# Appendix A. Control of the hole density on hydrogen-terminated diamond by the pH of an adsorbed water layer

## A.1 Problem

A hydrogen-terminated diamond (111) surface forms the channel of a field-effect transistor and is covered by an adsorbed water layer. The layer is buffered at pH 4 and held at $T$ = 300 K. It is in contact with a gas whose oxygen partial pressure $P$ is fixed at $P/P^\circ$ = 0.2, where $P^\circ$ is the standard pressure. The activity of the water is $a_w$ = 1. Electrons pass between the valence band of the diamond and the oxygen–water couple,

$$
\mathrm{O_2}+4\,\mathrm{H^+}+4\,e^-\rightleftharpoons 2\,\mathrm{H_2O},
\tag{A1}
$$

until equilibrium is reached. Each electron taken up by the couple leaves a hole in the diamond and, by removing a proton, one negative elementary charge in the water layer. The number of holes per area is $p$.

Describe the system by a planar model with four premises.

1. **Reservoir.** The buffer and the gas fix the activities of all species in (A1), whatever the amount of charge transferred. The diamond and the couple share one Fermi level $E_F$.
2. **Gap.** The negative charge lies in a plane at a distance $d$ from the diamond surface. The space between them, called the gap, is a charge-free dielectric of relative permittivity $\varepsilon_g$. Beyond that plane the water has a uniform electrostatic potential $\phi_w$.
3. **Surface.** The holes and their countercharge make up all the charge, so the field vanishes deep in the diamond. Fixed dipole layers at the interface are included in the ionization energy $I$ of the surface. Neither $I$ nor $d$ nor $\varepsilon_g$ depends on pH or on $p$.
4. **Holes.** The holes belong to one parabolic, spin-degenerate band with mass $m_z$ normal to the surface and mass $m_\parallel$ along it. They meet a hard wall at the surface, interact through their mean electrostatic (Hartree) potential, and occupy a single subband. Its envelope is taken from the Fang–Howard variational family given in Section A.4.

All values in the following table are assumed parameters, and the numerical results belong to the model that they define. The (111) orientation enters through $I$, $m_z$ and $m_\parallel$. The free-electron mass is $m_e$.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Work function of the couple at unit activities | $W^\circ$ | 5.7 eV |
| Ionization energy of the surface | $I$ | 4.4 eV |
| Width of the gap | $d$ | 0.3 nm |
| Relative permittivity of the gap | $\varepsilon_g$ | 1 |
| Relative permittivity of the diamond | $\varepsilon_d$ | 6 |
| Hole mass normal to the surface | $m_z/m_e$ | 0.8 |
| Hole mass along the surface | $m_\parallel/m_e$ | 1 |
| Hole mobility, independent of $p$ | $\mu_h$ | 100 cm²/(V s) |

**(a)** Find the Fermi level imposed by the couple as a function of pH and oxygen pressure.

**(b)** Derive $dp/d\mathrm{pH}$ at fixed temperature and gas pressure in terms of the capacitances of the gap and of the hole gas.

**(c)** Find the quantum capacitance of the hole gas as a function of $p$.

**(d)** Evaluate the hole density, the capacitances, the slope $dp/d\mathrm{pH}$ and the pH sensitivity of the sheet conductance at pH 4.

**(e)** Find the hole density at pH 3, 5, 7 and 10, and compare it with the linear estimate. Find also the response to the oxygen pressure.

**Conventions.** The elementary charge is $q>0$, Boltzmann's constant is $k$, and the vacuum permittivity is $\varepsilon_0$. The diamond fills $z>0$. Chemical potentials are per particle, capacitances are per area, and $\mathrm{pH}=-\log_{10}a_{\mathrm H}$, with $a_{\mathrm H}$ the proton activity. Electron energies increase upward. Work functions and ionization energies are measured downward from the local level $-q\phi$, where $\phi$ is the electrostatic potential. Hole energies are measured downward from the valence band edge at the surface, $E_V(0)$.

## A.2 Solution (a): the Fermi level set by the couple

At equilibrium the electrochemical potentials on the two sides of (A1) balance. That of the electrons is $E_F$, so

$$
\mu_{\mathrm{O_2}}+4\tilde\mu_{\mathrm H}+4E_F=2\mu_w .
\tag{A2}
$$

With oxygen treated as an ideal gas, the other three potentials are

$$
\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+kT\ln\frac{P}{P^\circ},\qquad
\tilde\mu_{\mathrm H}=\mu^\circ_{\mathrm H}+kT\ln a_{\mathrm H}+q\phi_w,\qquad
\mu_w=\mu^\circ_w+kT\ln a_w .
$$

Define the work function $W$ of the couple by

$$
E_F=-q\phi_w-W .
\tag{A3}
$$

On substitution in (A2), the term $4q\phi_w$ of the protons cancels the term $-4q\phi_w$ of the electrons. Dividing by four and using $\ln a_{\mathrm H}=-(\ln 10)\,\mathrm{pH}$ gives the Nernst equation in the form

$$
W=W^\circ-(\ln 10)\,kT\,\mathrm{pH}+\frac{kT}{4}\ln\frac{P}{P^\circ}-\frac{kT}{2}\ln a_w ,
\tag{A4}
$$

where $W^\circ=\mu^\circ_{\mathrm H}+\tfrac14\mu^\circ_{\mathrm{O_2}}-\tfrac12\mu^\circ_w$. At fixed $T$, $P$ and $a_w$,

$$
\frac{dW}{d\mathrm{pH}}=-(\ln 10)\,kT .
\tag{A5}
$$

A rise in pH therefore lifts the Fermi level relative to the local level in the water. The coefficient in (A5) contains the ratio of protons to electrons in the reaction, here 4/4. Any couple with one proton per electron obeys (A5) when the activities of its other species are fixed.

For the given conditions $kT$ = 25.85 meV and $(\ln 10)kT$ = 59.5 meV. The water term of (A4) vanishes, and the remaining terms give

$W$ = 5.7 eV − 0.238 eV − 0.010 eV = 5.451 eV.

## A.3 Solution (b): the energy balance and its slope

The diamond carries the charge $+qp$ per area and the water layer carries $-qp$. By Gauss's law the field in the gap has magnitude $qp/(\varepsilon_g\varepsilon_0)$ and points from the diamond to the water. The potential $\phi_s$ of the diamond surface thus exceeds that of the water by

$$
\phi_s-\phi_w=\frac{qp}{C_g},\qquad C_g=\frac{\varepsilon_g\varepsilon_0}{d},
\tag{A6}
$$

where $C_g$ is the gap capacitance. The valence band edge at the surface lies at $E_V(0)=-q\phi_s-I$. The chemical potential of the holes, measured from this edge, is

$$
\eta=E_V(0)-E_F ,
$$

and it is positive when the Fermi level lies below the edge. Inserting (A3) and (A6) gives $\eta=W-I-q^2p/C_g$, or

$$
W-I=\frac{q^2p}{C_g}+\eta(p).
\tag{A7}
$$

The left side is the energy released when an electron passes from the band edge of the uncharged surface to the couple. In equilibrium it equals the electrostatic energy step across the gap plus the chemical potential of the hole gas. By premises 3 and 4, the function $\eta(p)$ at fixed temperature is a property of the diamond and contains no explicit dependence on pH.

Define the quantum capacitance of the hole gas by

$$
\frac{1}{C_Q}=\frac{1}{q^2}\,\frac{d\eta}{dp}.
\tag{A8}
$$

In this convention the derivative is total: it includes the filling of the subband and the displacement of the subband from the surface band edge as $p$ changes.

Differentiate (A7) with respect to pH at fixed $T$, $P$ and $a_w$. The left side is given by (A5), and the chain rule applies on the right:

$$
-(\ln 10)\,kT=q^2\left(\frac{1}{C_g}+\frac{1}{C_Q}\right)\frac{dp}{d\mathrm{pH}} .
$$

Solving for the slope gives

$$
\boxed{\;\frac{dp}{d\mathrm{pH}}=-(\ln 10)\,\frac{kT\,C}{q^2},\qquad
\frac1C=\frac1{C_g}+\frac1{C_Q}\;}
\tag{A9}
$$

The factor $kT/q$ is a voltage and $C/q$ is a number per area and per volt, so the slope is a number per area, as required for the dimensionless variable pH. The water layer acts on the channel as a gate of series capacitance $C$ whose voltage changes by $(\ln 10)kT/q$ per pH unit. Equation (A9) rests on premises 1 to 3 and on the existence of the function $\eta(p)$. Premise 4 supplies the form of that function.

## A.4 Solution (c): the quantum capacitance of the holes

### Subband energy

The normalized Fang–Howard envelope is

$$
\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad z>0,
$$

with a variational parameter $b$. Its mean depth and its kinetic energy of normal motion are

$$
\bar z=\int_0^\infty z\,\psi^2\,dz=\frac3b,\qquad
E_{\mathrm{kin}}=\frac{\hbar^2}{2m_z}\int_0^\infty\left(\frac{d\psi}{dz}\right)^2dz=\frac{\hbar^2b^2}{8m_z}.
$$

The fraction of the holes lying deeper than $z$ is

$$
S(z)=\int_z^\infty\psi^2\,dz'=e^{-bz}\left(1+bz+\tfrac12b^2z^2\right).
$$

The potential energy of a hole relative to the surface is $U(z)=q[\phi(z)-\phi_s]$. Since the field vanishes deep in the diamond, Gauss's law gives $dU/dz=q^2pS(z)/(\varepsilon_d\varepsilon_0)$. To average $U$ over the envelope, write $\psi^2=-dS/dz$ and integrate by parts. The boundary terms vanish because $U(0)=0$ and $S(\infty)=0$, which leaves

$$
\langle U\rangle=\frac{q^2p}{\varepsilon_d\varepsilon_0}\int_0^\infty S^2\,dz
=\frac{33\,q^2p}{16\,\varepsilon_d\varepsilon_0\,b}.
$$

At fixed $p$, neither the free energy of the motion along the surface nor the energy stored in the gap depends on $b$. The quantity to be minimized is therefore the energy per hole $E_{\mathrm{kin}}+\tfrac12\langle U\rangle$, in which the factor $\tfrac12$ counts each pair of holes once. Because $E_{\mathrm{kin}}\propto b^2$ and $\langle U\rangle\propto 1/b$, the minimum lies at $\langle U\rangle=4E_{\mathrm{kin}}$. This condition fixes $b$ and the subband energy $E_0=E_{\mathrm{kin}}+\langle U\rangle=5E_{\mathrm{kin}}$:

$$
b=\left(\frac{33\,m_zq^2p}{8\,\varepsilon_d\varepsilon_0\hbar^2}\right)^{1/3},\qquad
E_0=\frac{5\hbar^2b^2}{8m_z}\propto p^{2/3}.
\tag{A10}
$$

### Subband filling

The density of states of the subband per area, with both spin directions counted, is $g=m_\parallel/(\pi\hbar^2)$. A state of hole energy $E$ holds a hole with the Fermi–Dirac probability $1/[1+e^{(E-\eta)/kT}]$. Hence

$$
p=\int_{E_0}^\infty\frac{g\,dE}{1+e^{(E-\eta)/kT}}
=gkT\,\ln\!\left[1+e^{(\eta-E_0)/kT}\right].
$$

With the abbreviation $y=p/(gkT)$, inversion gives

$$
\eta(p)=E_0(p)+kT\ln\!\left(e^{y}-1\right).
\tag{A11}
$$

Both terms increase with $p$. The right side of (A7) then rises monotonically from $-\infty$ as $p\to0$ to $+\infty$ as $p\to\infty$, so (A7) has one positive root at each pH.

### Capacitance

From (A10), $dE_0/dp=2E_0/(3p)$. Differentiating (A11) and using (A8) splits the inverse quantum capacitance into a confinement term and a filling term:

$$
\frac1{C_Q}=\frac1{C_{\mathrm{conf}}}+\frac1{C_{\mathrm{fill}}},\qquad
\frac1{C_{\mathrm{conf}}}=\frac{2E_0}{3q^2p}=\frac{55}{96}\,\frac{\bar z}{\varepsilon_d\varepsilon_0},\qquad
C_{\mathrm{fill}}=q^2g\left(1-e^{-y}\right).
\tag{A12}
$$

The second form of the confinement term follows by eliminating $p$ with (A10) and setting $b=3/\bar z$. Both terms are positive, so the slope (A9) is negative: raising the pH removes holes.

## A.5 Solution (d): values at pH 4

### Hole density

The energy that drives the transfer is

$W-I$ = 5.451 eV − 4.4 eV = 1.051 eV.

The gap capacitance (A6) is $C_g$ = 2.95 µF/cm². The density of states is $g$ = 4.18 × 10¹⁴ eV⁻¹ cm⁻², which gives $gkT$ = 1.08 × 10¹³ cm⁻².

To solve (A7), write $p=xp_*$ with the reference density $p_*$ = 1.0 × 10¹³ cm⁻². With (A10) and (A11) the balance becomes

$$
W-I=u_g\,x+u_c\,x^{2/3}+kT\ln\!\left(e^{rx}-1\right).
\tag{A13}
$$

Its coefficients are $u_g=q^2p_*/C_g$ = 0.543 eV, $u_c=E_0(p_*)$ = 0.330 eV and $r=p_*/(gkT)$ = 0.926. The numerical root is $x$ = 1.211, so that

**$p$ = 1.21 × 10¹³ cm⁻².**

At this density $b$ = 2.51 nm⁻¹, the mean depth of the holes is $\bar z$ = 1.20 nm, and $y$ = 1.12. The three terms on the right of (A13) are 0.658 eV for the gap, 0.375 eV for the subband energy and 0.019 eV for the filling. The last two add up to $\eta$ = 0.394 eV. Since the filling term is positive, the Fermi level lies inside the hole subband.

### Capacitances

Equations (A6) and (A12) give the three elements of the series combination.

| Element | Capacitance (µF/cm²) | Inverse (cm²/µF) | Share of $1/C$ (%) |
|---|---|---|---|
| Gap, $C_g$ | 2.95 | 0.339 | 69.2 |
| Confinement, $C_{\mathrm{conf}}$ | 7.76 | 0.129 | 26.3 |
| Filling, $C_{\mathrm{fill}}$ | 45.1 | 0.0222 | 4.5 |

The last two rows combine to $C_Q$ = 6.62 µF/cm². All three give $1/C$ = 0.490 cm²/µF, or $C$ = 2.04 µF/cm². The gap supplies more than half of $1/C$, and within $1/C_Q$ the confinement term exceeds the filling term.

### Slope

The two factors in (A9) are the voltage $(\ln 10)kT/q$ and the density per volt $C/q$. Their product gives

**$dp/d\mathrm{pH}$ = −(0.0595 V) × (1.27 × 10¹³ V⁻¹ cm⁻²) = −7.58 × 10¹¹ cm⁻² per pH unit.**

Relative to the density itself, this is a loss of 6.26 % per pH unit.

The Nernst shift divides between the gap and the hole gas in proportion to their inverse capacitances. Combining (A9) with (A6) and (A8),

$$
q\,\frac{d(\phi_s-\phi_w)}{d\mathrm{pH}}=-(\ln 10)\,kT\,\frac{C}{C_g},\qquad
\frac{d\eta}{d\mathrm{pH}}=-(\ln 10)\,kT\,\frac{C}{C_Q}.
$$

Of the 59.5 meV per pH unit, the energy step across the gap takes 41.2 meV. The remaining 18.4 meV is the rise of the Fermi level relative to the valence band edge at the surface.

### Sheet conductance

In the limit of small drain voltage the channel keeps its equilibrium density, and its sheet conductance is $\sigma=q\mu_hp$. With the assumed constant mobility, (A9) gives

$$
\frac{d\sigma}{d\mathrm{pH}}=-(\ln 10)\,\frac{kT}{q}\,\mu_hC .
$$

The values are $\sigma$ = 1.94 × 10⁻⁴ S and $d\sigma/d\mathrm{pH}$ = −1.22 × 10⁻⁵ S per pH unit.

## A.6 Solution (e): finite changes of pH and pressure

### Change of buffer

The capacitance $C$ depends on $p$, so a finite change of pH requires a new root of (A13), with $W$ taken from (A4). The linear estimate $p_{\mathrm{lin}}$ is the tangent to $p(\mathrm{pH})$ at pH 4. In the table, densities and slopes are in units of $10^{12}$ cm⁻².

| pH | $W-I$ (eV) | $p$ | $p_{\mathrm{lin}}$ | $C$ (µF/cm²) | $dp/d\mathrm{pH}$ |
|---|---|---|---|---|---|
| 3 | 1.111 | 12.874 | 12.871 | 2.06 | -0.764 |
| 4 | 1.051 | 12.112 | 12.112 | 2.04 | -0.758 |
| 5 | 0.992 | 11.357 | 11.354 | 2.03 | -0.753 |
| 7 | 0.873 | 9.863 | 9.837 | 1.99 | -0.740 |
| 10 | 0.694 | 7.675 | 7.562 | 1.93 | -0.717 |

The departure from the tangent follows from a second differentiation of (A7). Because $W$ is linear in pH,

$$
0=\frac{q^2}{C}\,\frac{d^2p}{d\mathrm{pH}^2}+\frac{d^2\eta}{dp^2}\left(\frac{dp}{d\mathrm{pH}}\right)^2 .
$$

Inserting (A9) and the second derivative of (A11) gives

$$
\frac{d^2p}{d\mathrm{pH}^2}=\left[(\ln 10)\,kT\right]^2\left(\frac{C}{q^2}\right)^3
\left[\frac{2E_0}{9p^2}+\frac{e^{-y}}{g^2kT\,(1-e^{-y})^2}\right].
\tag{A14}
$$

Every factor is positive. The curve $p(\mathrm{pH})$ is therefore convex and lies above its tangent on both sides of the point of contact. At pH 4 the second derivative is 5.33 × 10⁹ cm⁻² per squared pH unit. At pH 3 and at pH 5 the tangent misses the density by less than 1 % of the change from pH 4. At pH 10 it falls short by 1.5 % of the density.

The plot below shows $p(\mathrm{pH})$ from (A13) at $T$ = 300 K, $P/P^\circ$ = 0.2 and $a_w$ = 1, together with its tangent at pH 4 and the density $C_g(W-I)/q^2$ that the gap alone would give if $\eta$ were zero. The full result stays close to the tangent over several pH units and bends visibly above it only in alkaline water. The line for the gap alone lies higher and falls more steeply, so neglecting the chemical potential of the holes overestimates both the density and its sensitivity to pH.

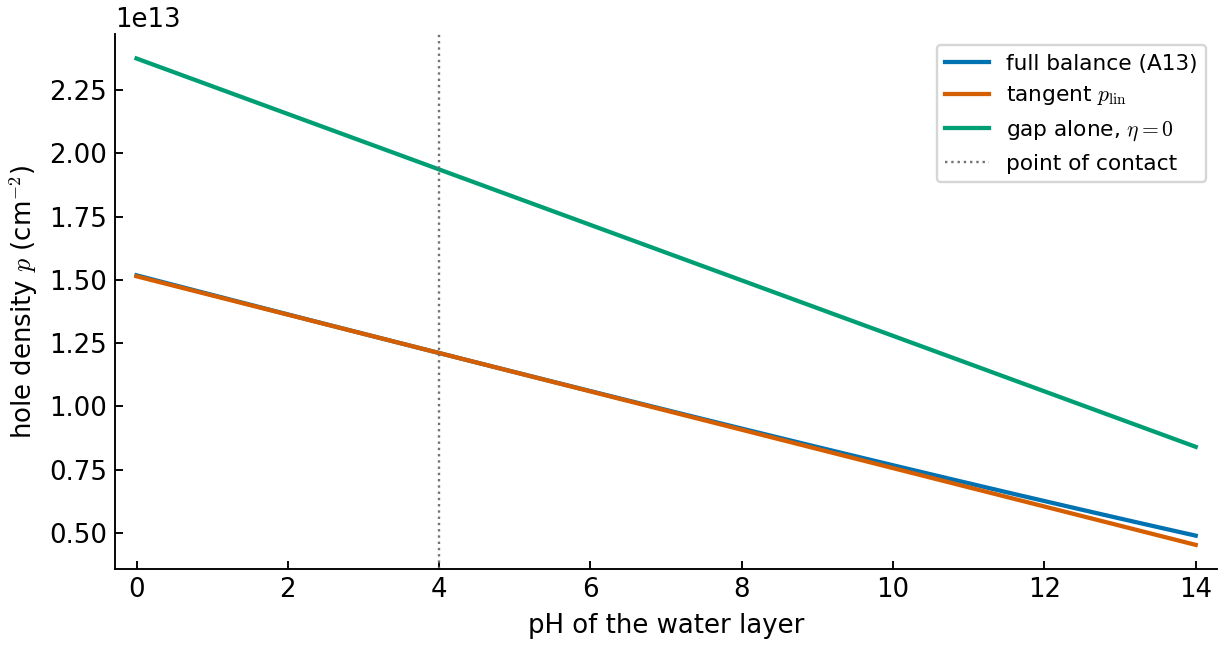

### Bounds on the slope

Since $C<C_g$, the magnitude of the slope is less than $(\ln 10)kTC_g/q^2$ at every pH. For the assumed gap this bound is 1.10 × 10¹² cm⁻² per pH unit.

A second bound applies to the relative change. Dividing (A9) by $p\ln 10$ and using (A12),

$$
\frac{d\log_{10}p}{d\mathrm{pH}}
=-\frac{kT}{\dfrac{q^2p}{C_g}+\dfrac23E_0+\dfrac{kT\,y}{1-e^{-y}}}.
\tag{A15}
$$

For $y>0$ one has $1-e^{-y}<y$, so the denominator exceeds $kT$ and the density falls by less than one decade per pH unit. As $p\to0$ the first two terms of the denominator vanish and the third tends to $kT$, so one decade per pH unit is the dilute limit. At pH 4 the denominator is 0.951 eV, and (A15) gives −0.0272 decades per pH unit.

### Change of oxygen pressure

The pressure enters (A7) through $W$. By (A4), $\partial W/\partial\log_{10}P=\tfrac14(\ln 10)kT$ at fixed pH, and the steps that led to (A9) give

$$
\left(\frac{\partial p}{\partial\log_{10}P}\right)_{\mathrm{pH}}
=\frac{\ln 10}{4}\,\frac{kT\,C}{q^2}
=-\frac14\left(\frac{\partial p}{\partial\mathrm{pH}}\right)_{P}.
\tag{A16}
$$

At pH 4 this is a gain of 1.90 × 10¹¹ cm⁻² per decade of oxygen pressure. At fixed temperature and water activity, (A4) and (A7) make the hole density a function of the single combination $\mathrm{pH}-\tfrac14\log_{10}(P/P^\circ)$. Lowering the oxygen pressure by four decades therefore removes as many holes as raising the pH by one unit.